MARGIN COMMENTS ON THE SUM RULES OF THE APPARENT C-V PROFILE
Example: a boron delta layer in p-type silicon under a Schottky contact

1. On "the capacitance gives the profile"

Signs and symbols first. V is the reverse bias, counted positive. Q is the charge per area on the metal, and it balances the negative charge of the ionised boron. C = dQ/dV is the capacitance per area, q the elementary charge and ε the permittivity of silicon. Two quantities are then defined from C alone:

W = ε/C
Napp = −C³ / (q ε dC/dV)

Put C = ε/W into the second line. Since dC/dV = −(ε/W²) dW/dV, it becomes

Napp = ε / (q W dW/dV).

No depletion approximation has entered. The premises are a constant ε, a W that rises smoothly with V, and a capacitance equal to the slope of Q(V).

2. On "integrating the profile gives the charge"

Multiply the last formula by q dW, and then once more by W/ε:

q Napp dW = (ε/W) dV = C dV = dQ
(q/ε) W Napp dW = dV

Integration between two biases gives the sum rules:

q ∫ Napp dW = ΔQ
(q/ε) ∫ W Napp dW = ΔV

The first counts charge. The second weights each charge with its lever arm W, its apparent distance from the contact. Both hold even where Napp differs from the true boron density.

3. On "a thin sheet gives a plateau"

From here on the depletion approximation is a premise: no holes between the contact and the depletion edge, neutrality beyond it. All boron is taken as ionised. A background density NA carries a sheet of Ns boron atoms per area at depth d.

When the edge reaches d, the sheet begins to lose its holes. Let s be the part of Ns already uncovered. The field between contact and sheet has risen by qs/ε, so the voltage has risen by qsd/ε. Beyond the sheet the field stays zero until s = Ns. All charge added in this interval sits at d, hence

C = ε/d, over a voltage width ΔVp = q Ns d/ε.

On the plateau dW/dV = 0 and Napp diverges. To give the integrals a meaning, let W climb linearly by a small amount g, centred on d, during ΔVp. The voltage integral equals ΔVp for each g. The charge integral is (ε ΔVp/g) ln[(d + g/2)/(d − g/2)], which tends to ε ΔVp/d = q Ns as g → 0. The spike therefore carries exactly the sheet's charge.

4. On "the plateau starts when the edge arrives"

Let ψ0 be the band bending at zero bias, so that V + ψ0 is the total band bending. The background alone requires q NA d²/(2ε) to bring the edge to d. The plateau starts at

Vs = q NA d²/(2ε) − ψ0

and ends at Vs + ΔVp.

Reference case, at 300 K: NA = 10¹⁷ cm⁻³, Ns = 10¹² cm⁻², d = 100 nm, and an assumed ψ0 = 0.5 V. The relative permittivity is 11.7 (compiled value, Ioffe Institute). The model gives

C = 104 nF/cm²
Vs = 0.273 V
ΔVp = 1.55 V
end of plateau at 1.82 V

THE QUESTION. One input is changed and the others are held. Which way do the level, the start and the width of the plateau move, and by how much?

5. Change: more boron in the sheet, Ns = 1.2 × 10¹² cm⁻²

Reasoning. The edge arrives at the same bias and waits at the same depth, so start and level stay. More charge must be removed over the same lever arm, so the plateau lengthens.

Calculation. ΔVp is proportional to Ns. It grows by 0.309 V to 1.86 V. Beyond the plateau

V + ψ0 = q NA W²/(2ε) + q Ns d/ε,

so that branch of C(V) moves to higher bias by the same 0.309 V. At a fixed bias on it, W is smaller and C is larger.

6. Change: a deeper sheet, d = 120 nm

Reasoning. The edge has farther to go, so the start moves up. The level falls, because the charge responds farther from the contact. The number of holes is unchanged, but each costs more voltage: the plateau lengthens.

Calculation. The level goes as 1/d, the width as d, and the band bending at the start as d².

C: 104 → 86.3 nF/cm²
Vs: 0.273 → 0.614 V
ΔVp: 1.55 → 1.86 V

The product C ΔVp = q Ns does not move. A longer plateau alone therefore does not prove more boron; the level has to be read with it.

7. Change: a higher background, NA = 1.2 × 10¹⁷ cm⁻³

Reasoning. More background charge must be uncovered before the edge reaches the sheet, so the start moves up. During the plateau the background uncovers nothing further, so level and width stay.

Calculation. With ψ0 held, Vs rises by q d² ΔNA/(2ε) = 0.155 V to 0.428 V. The width remains 1.55 V.

More boron only lengthens the plateau, a deeper sheet lowers, delays and lengthens it, and a higher background shifts it to higher bias at the same level and width. The curves show C against V for the reference case and for these three changes, made one at a time with ψ0 = 0.5 V held. Beyond both plateaus the curves for more boron and for the deeper sheet coincide, because the two changes give the same product Ns d.

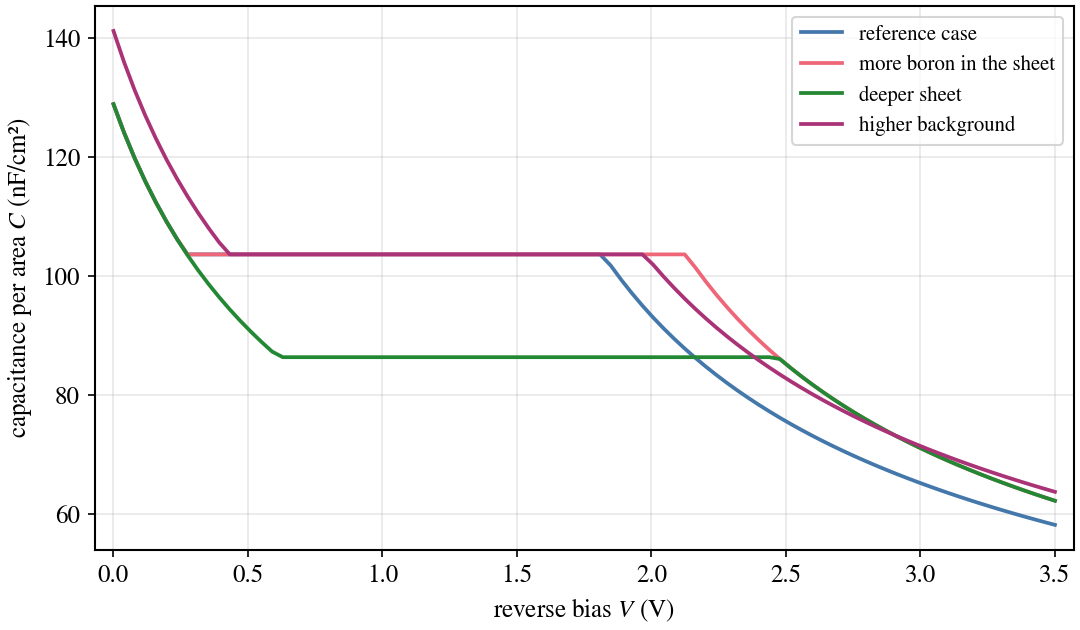

8. Change: the sheet spreads into a layer of thickness t = 20 nm

Reasoning. Let the same boron fill the layer evenly, centred on d. The edge now moves while it uncovers the boron, so the plateau tilts. For each atom moved towards the contact another moves equally far away from it. The lever arms average to d, and the voltage spent on the boron stays.

Calculation. In the depletion approximation Napp equals the true density, here NA + Ns/t inside the layer. The voltage sum rule from d − t/2 to d + t/2 gives

(q/ε)(Ns d + NA t d).

The second term is the background's share, the same as for a thin sheet between these depths. The change in total voltage is zero. The capacitance now falls from 115 to 94.2 nF/cm² across the layer.

If the boron spreads evenly to the deep side alone, from d to d + t, its mean depth grows by t/2. Its voltage share then rises by q Ns t/(2ε) = 0.155 V.

9. Change: the contact area entered is too large by a factor a = 1.05

Reasoning. The sample and the measured curve are unchanged. The same charge is divided by too large an area, so the inferred Ns falls. The capacitance per area falls too, so the inferred depth rises. The bias readings contain no area, so the voltage integral cannot change.

Calculation. At each bias W is multiplied by a and Napp by 1/a². The charge integral thus scales as 1/a, the voltage integral as 1. The inferred sheet has Ns/a = 9.52 × 10¹¹ cm⁻² at the depth a d = 105 nm, with the product Ns d intact. Agreement between the plateau width and q Ns d/ε, all taken from one profile, is therefore no check of the area.

The same factor in the entered permittivity acts differently. W is again multiplied by a, but Napp by 1/a. The inferred sheet charge stays right, while the depth comes out too large by the factor a and the density Napp too small by the same factor. The charge sum rule thus needs a correct area but no correct permittivity.